Two 1s electrons in beryllium avoid each other, and a function $u(1,2)$ describes how. It is found by minimizing

$$F[u]=\langle u|Q(f_1+f_2-2\varepsilon)Q|u\rangle+2\langle u|Q\,r_{12}^{-1}|1s\,1s\rangle .$$

Here $Q$ removes every component with an electron in an occupied orbital, $f=h+J-K$ is the Hartree–Fock operator ($h$: kinetic energy and nuclear attraction; $J-K$: mean-field repulsion), and $\varepsilon=-4.73$ hartree is the 1s energy. Using the orbital equation, the quadratic term is sorted into integrals that connect two, three or four electrons. B keeps only the two-electron group, A adds the three-electron group, and C adds the four-electron group as well. All three share the full linear term and a negligible remainder. The function $u$, built from six Gaussian pair functions, is optimized for the complete functional, then scaled by $x$.

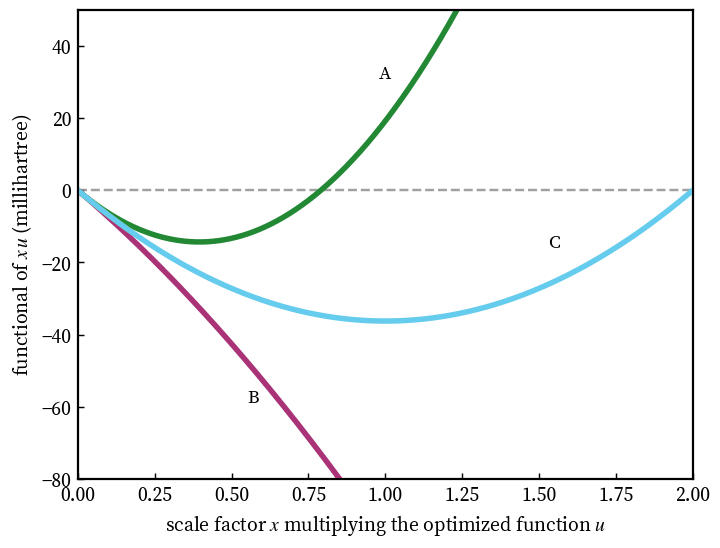

**Exercise**

1. Find the three- and four-electron contributions to the coefficient of $x^2$.
2. Which group makes a minimum possible along this line, and why is it missing without that group? The two-electron group is $2\langle u|h_1-\varepsilon|u\rangle$.
3. Does this line alone prove that the complete functional is bounded below? If not, what does?

**Solution**

**1.** Each curve is $qx^2+lx$ with the same $l$. C has its minimum at $x=1$, so $l=-2q_C$ and its depth is $-q_C$. Reading $-36$ millihartree there gives $q_C\approx36$ and $l\approx-72$.

At $x=1$, A stands near $+19$, so $q_A\approx19+72=91$. As a check, A should cross zero at $x=72/91$; compare this with the dashed line.

B leaves the frame at $-80$ near $x=0.85$:

$$q_B\approx\frac{-80+72(0.85)}{0.85^2}\approx-26 .$$

The three-electron group therefore contributes $91-(-26)\approx117$ millihartree, and the four-electron group $36-91\approx-55$.

**2.** The three-electron group turns the parabola upward. Without it, $h$ describes an electron that feels the bare nucleus, whose lowest level is $-Z^2/2=-8$ hartree, far below the screened $\varepsilon$. The negative $q_B$ shows that $u$ has an average $h$ below $\varepsilon$: enlarging $u$ then earns energy without limit.

The three-electron group brings in mean-field repulsion and part of the projection. It overshoots, because the repulsion is also counted for components that $Q$ should remove. The four-electron group takes that excess back, which widens the bowl from A to C. These shares depend on how the algebra is arranged; the complete sum is what carries the physics.

**3.** No. One downward parabola is enough to prove that B's functional has no lower bound, but one upward parabola says nothing about other shapes of $u$. The proof lies in $Q$: outside the occupied orbitals, every level of $f$ lies above $\varepsilon$. Both electrons then cost positive energy, so the quadratic term is positive for every $u$ that survives the projection.